# Copper fraction of a pulse-plated Cu–Zn film

Dear colleague,

The copper fraction of your pulse-plated copper–zinc wafer film follows from two quantities: the limiting flux of copper and the average current density. With full displacement of zinc by copper during the off-time,

$$x_A=\frac{nFN_A}{i_{\rm avg}},\qquad i_{\rm avg}=\frac{i_{\rm on}t_{\rm on}}{t_{\rm on}+t_{\rm off}} .$$

At fixed $i_{\rm avg}$ the duty cycle drops out. Below I derive this twice. The first route follows the atoms of one cycle through the on-time and the off-time. The second uses conservation laws for the solution and for the electrode charge, and never splits the cycle into two reactions.

## Conventions and shared premises

A is copper, the nobler metal in the bath, and B is zinc. Both are supplied as divalent complexes, so $n=2$ for each. Current densities are positive when cathodic. Fluxes are moles per area and time, positive when metal joins the film. The fraction $x_A$ is the atomic fraction of copper in the net deposit, meaning what remains after a complete cycle, with the seed layer not counted. The plated area is flat and uniform.

The pulse has current density $i_{\rm on}$ for a time $t_{\rm on}$ and zero external current for a time $t_{\rm off}$. Write $T=t_{\rm on}+t_{\rm off}$ for the period and $\gamma=t_{\rm on}/T$ for the duty cycle. Then $i_{\rm avg}=\gamma i_{\rm on}$. I also use the abbreviation $i_A=nFN_A$, the current density equivalent to the limiting copper flux.

Current efficiency is complete: the faradaic reactions are deposition and dissolution of the two metals, each with two electrons per atom. Hydrogen evolution, oxygen reduction and monovalent copper are excluded. Zinc stays active, so that metallic zinc is exposed to the solution whenever copper needs it as a source of electrons.

For numbers I take a model bath. The copper complex has an assumed diffusivity $D$ of 5 × 10⁻¹⁰ m²/s and an assumed bulk concentration $c_b$ of 20 mol/m³. It crosses a stagnant layer of assumed thickness $\delta$ equal to 50 µm. If its concentration vanishes at the electrode, the steady profile is $c=c_b\,y/\delta$, with $y$ the distance from the electrode. The flux is therefore

$$N_A=\frac{Dc_b}{\delta},$$

which gives 2.00 × 10⁻⁴ mol m⁻² s⁻¹ and an equivalent current density $i_A$ of 3.86 mA/cm². You set an average of 10 mA/cm² and a period of 10 ms. The model film then has $x_A$ equal to 0.386.

## First derivation: atoms through one cycle

This route counts the atoms laid down by one pulse and then asks how the off-time changes their identity.

**On-time.** Leave out charge storage at the interface. The applied current is then the sum of the two partial currents:

$$i_{\rm on}=nF\,(N_A+N_B^{\rm on}).$$

The number of metal atoms deposited, in moles per area, is

$$m=\frac{i_{\rm on}t_{\rm on}}{nF}.$$

Equal valence matters here: $m$ depends on the charge passed and not on how the charge is shared between the metals. Copper contributes $N_At_{\rm on}$, so the fraction at the end of the pulse is

$$x_{\rm on}=\frac{N_At_{\rm on}}{m}=\frac{i_A}{i_{\rm on}} .$$

**Off-time.** The external current is zero, but copper still arrives. Its surface concentration remains zero because exposed zinc reduces it:

$$\mathrm{Cu(II)+Zn\longrightarrow Cu+Zn(II)},$$

with the ligands omitted. Neither boundary value of the copper profile changes when the current is switched off. The steady profile therefore persists, and the flux is still $N_A$.

Each copper atom gained costs one zinc atom. This follows from zero net current, since both metals exchange two electrons. The total $m$ is unchanged, while the copper content rises by $N_At_{\rm off}$. The fraction rises by

$$\Delta x=\frac{N_At_{\rm off}}{m}=\frac{i_At_{\rm off}}{i_{\rm on}t_{\rm on}} .$$

**Sum.** After the complete cycle,

$$x_A=x_{\rm on}+\Delta x
=\frac{i_A}{i_{\rm on}}\left(1+\frac{t_{\rm off}}{t_{\rm on}}\right)
=\frac{i_A\,(t_{\rm on}+t_{\rm off})}{i_{\rm on}t_{\rm on}}
=\frac{nFN_A}{i_{\rm avg}} .$$

Every later cycle adds the same amounts, so a film of many complete cycles has the same fraction.

**Zinc budget.** The pulse supplies $(i_{\rm on}/nF-N_A)\,t_{\rm on}$ of zinc, and displacement consumes $N_At_{\rm off}$. The supply of the same cycle covers the consumption if

$$\left(\frac{i_{\rm on}}{nF}-N_A\right)t_{\rm on}\ge N_At_{\rm off}
\quad\Longleftrightarrow\quad i_{\rm avg}\ge i_A .$$

This is the same statement as $x_A\le1$. At equality all the zinc of the pulse is replaced. Your average current exceeds $i_A$ in the model bath, so the budget closes. Since $i_{\rm on}\ge i_{\rm avg}$, the pulse current also exceeds $i_A$, and zinc deposits during the pulse.

**Why the duty cycle disappears.** Substituting $i_{\rm on}=i_{\rm avg}/\gamma$ gives

$$x_{\rm on}=\gamma x_A,\qquad \Delta x=(1-\gamma)x_A .$$

A shorter, stronger pulse lays down a film poorer in copper. The longer off-time makes up the difference. The share of the pulse's zinc that is later displaced is

$$\varphi=\frac{\Delta x}{1-x_{\rm on}}=\frac{(1-\gamma)x_A}{1-\gamma x_A}.$$

For the model bath at your average current:

| $\gamma$ | $i_{\rm on}$ (mA/cm²) | $x_{\rm on}$ | $\Delta x$ | $\varphi$ | $x_A$ |
|---|---|---|---|---|---|
| 0.2 | 50 | 0.0772 | 0.309 | 0.335 | 0.386 |
| 0.5 | 20 | 0.193 | 0.193 | 0.239 | 0.386 |
| 0.8 | 12.5 | 0.309 | 0.0772 | 0.112 | 0.386 |

Setting $\gamma=1$ gives direct current. Under the stated premises, pulse plating therefore produces the composition of direct-current plating at the same average current.

The copper fraction of the metal laid down in one cycle is plotted against time for the three duty cycles of the table, with $i_{\rm avg}$ held at 10 mA/cm² and $i_A$ at 3.86 mA/cm². Each curve stays level at $x_{\rm on}$ during the pulse and rises during the off-time as copper displaces zinc. The rising parts lie on one common line, so all three curves end at the same $x_A$ of 0.386.

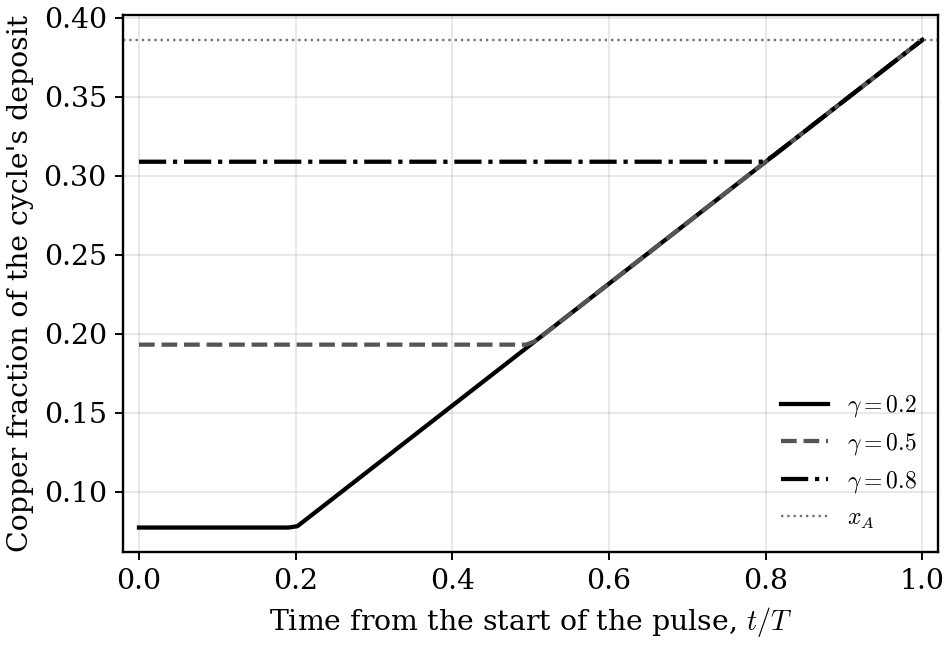

The quantity held fixed matters. If you hold the pulse current of the first row and raise the duty cycle from 0.2 to 0.5, the average current rises in proportion. The copper fraction then falls from 0.386 to 0.154.

## Second derivation: two conservation laws

Now forget the division into deposition and displacement. Let $i(t)$ be a periodic applied current density, and let $N_{\rm Cu}(t)$ and $N_{\rm Zn}(t)$ be the net fluxes into the film. Zinc dissolution makes $N_{\rm Zn}$ negative. Angle brackets denote the average over one period. The concentration profile and the interfacial charge have reached a periodic state.

**Copper counted in the solution.** Inside the stagnant layer, copper obeys

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial y^2},
\qquad c(\delta,t)=c_b,\qquad c(0,t)=c_s(t).$$

The flux into the film is $N_{\rm Cu}=D\,\partial c/\partial y$ at $y=0$. Multiply the diffusion equation by the weight $1-y/\delta$ and integrate across the layer. One integration by parts gives

$$\frac{d}{dt}\int_0^\delta\left(1-\frac y\delta\right)c\,dy
=D\left[\left(1-\frac y\delta\right)\frac{\partial c}{\partial y}\right]_0^\delta
+\frac D\delta\int_0^\delta\frac{\partial c}{\partial y}\,dy .$$

The weight vanishes at the outer edge and equals one at the electrode. The right side therefore becomes

$$-N_{\rm Cu}(t)+\frac{D}{\delta}\,[c_b-c_s(t)] .$$

The integral on the left returns to its starting value after one period, so its derivative averages to zero. This leaves

$$\langle N_{\rm Cu}\rangle=\frac D\delta\,\bigl(c_b-\langle c_s\rangle\bigr).$$

With copper at its limit throughout the cycle, $c_s=0$ and $\langle N_{\rm Cu}\rangle=N_A$. The applied waveform has not entered this count.

**All metal counted by charge.** Let $q(t)$ be the charge per area stored on the metal side of the interface. The external circuit delivers electrons at the rate $i$, which lowers $q$. Each metal ion that joins the film brings its positive charge, which raises $q$. Thus

$$\frac{dq}{dt}=nF\,(N_{\rm Cu}+N_{\rm Zn})-i(t).$$

Because $q$ is periodic, averaging gives

$$\langle N_{\rm Cu}\rangle+\langle N_{\rm Zn}\rangle=\frac{i_{\rm avg}}{nF}.$$

**Ratio.** The copper fraction of the net deposit is the copper average divided by the metal average:

$$x_A=\frac{\langle N_{\rm Cu}\rangle}{\langle N_{\rm Cu}\rangle+\langle N_{\rm Zn}\rangle}
=\frac{N_A}{i_{\rm avg}/nF}=\frac{nFN_A}{i_{\rm avg}} .$$

For the rectangular pulse $i_{\rm avg}=\gamma i_{\rm on}$, and the result is that of the first route. The derivation also covers any other periodic waveform for which its premises hold.

**An explicit cycle.** A solvable case shows how the charge balance works when displacement does not start at the instant of switching. Keep the copper current at $i_A$. Let the interface have a constant capacitance $C$ per area, and let the zinc current $j=nFN_{\rm Zn}$ fall linearly with electrode potential, with slope $-g$. With $\tau=C/g$, the charge balance becomes

$$\tau\frac{dj}{dt}=i(t)-i_A-j .$$

Measure $t$ from the start of the pulse and $s$ from its end. The periodic solution is

$$j_{\rm on}=i_{\rm on}-i_A-Pe^{-t/\tau},\qquad
j_{\rm off}=-i_A+Qe^{-s/\tau},$$

$$P=i_{\rm on}\frac{1-e^{-t_{\rm off}/\tau}}{1-e^{-T/\tau}},\qquad
Q=i_{\rm on}\frac{1-e^{-t_{\rm on}/\tau}}{1-e^{-T/\tau}} .$$

These constants make $j$ continuous at both switching times. Integrating over the cycle gives

$$\int_0^T j\,dt=i_{\rm on}t_{\rm on}-i_AT
-\tau P\left(1-e^{-t_{\rm on}/\tau}\right)
+\tau Q\left(1-e^{-t_{\rm off}/\tau}\right).$$

The last two terms cancel by the definitions of $P$ and $Q$. Dividing the copper charge $i_AT$ by the total metal charge $i_{\rm on}t_{\rm on}$ returns $x_A=i_A/i_{\rm avg}$, with no trace of $\tau$.

Take the pulse with duty cycle 0.2 and an assumed relaxation time $\tau$ of 0.2 ms. After the current is switched off, stored charge continues to deposit zinc until $j_{\rm off}=0$, at

$$s_0=\tau\ln\frac{Q}{i_A},$$

which is 0.512 ms. Zinc dissolves for the rest of the off-time. The net zinc loss during the off-time, divided by the copper gain during the same time, is

$$\rho=1-\frac{\tau Q\,(1-e^{-t_{\rm off}/\tau})}{i_At_{\rm off}},$$

or 0.676 in this model. The one-for-one count thus fails for the off-time taken alone. The missing zinc loss is made up during the pulse, where part of the applied charge recharges the interface instead of depositing zinc. The complete cycle has the composition found before.

## What each route assumes

Both routes need complete current efficiency, two electrons per atom for both metals, and a copper flux whose cycle average is $N_A$. Both also need enough accessible zinc, which requires $i_{\rm avg}\ge i_A$ for a sustained cycle. They differ in what else they ask for.

**The first route** assumes that:

- the copper flux equals $N_A$ at every moment of the cycle;
- interfacial charge storage is absent, so the partial currents add up to the applied current at every moment;
- the off-time has zero external current, so displacement is one for one throughout it.

It does not need a particular transport law. Any mechanism that delivers the constant flux $N_A$ gives the same atom count. In return, it yields the composition at the end of the pulse and the amount displaced afterwards.

**The second route** assumes that:

- copper crosses a stagnant layer of fixed thickness by diffusion with constant $D$, without migration, convection or reaction inside the layer;
- the outer edge of the layer stays at $c_b$;
- the copper profile and the interfacial charge are periodic;
- the surface concentration of copper is zero throughout the cycle.

It does not need a rectangular pulse, zero stored charge or a displacement reaction that balances at every moment. In return, it gives cycle averages and leaves the composition within the cycle undetermined until a kinetic law is added.

The second route also shows what happens if its last premise is dropped. The charge count is unchanged, and the copper count becomes

$$x=x_A\left(1-\frac{\langle c_s\rangle}{c_b}\right).$$

Suppose that copper covers the zinc for part of the off-time and that the stored charge has been spent. Copper reduction then lacks a source of electrons and stops. Copper accumulates at the surface, $\langle c_s\rangle$ becomes positive, and the film contains less copper than $x_A$. Since $\langle c_s\rangle$ can vary with the pulse timing, the composition can then depend on the duty cycle even at fixed average current.

You can invert this relation. If an analysis of the film gave a copper fraction of 0.35 under the model conditions, the cycle-averaged surface concentration would be 0.0931 of the bulk value, provided the other premises of the second route hold. A series at fixed $i_{\rm avg}$ with different duty cycles tests the combined premises: a composition that changes along the series means that at least one of them has failed.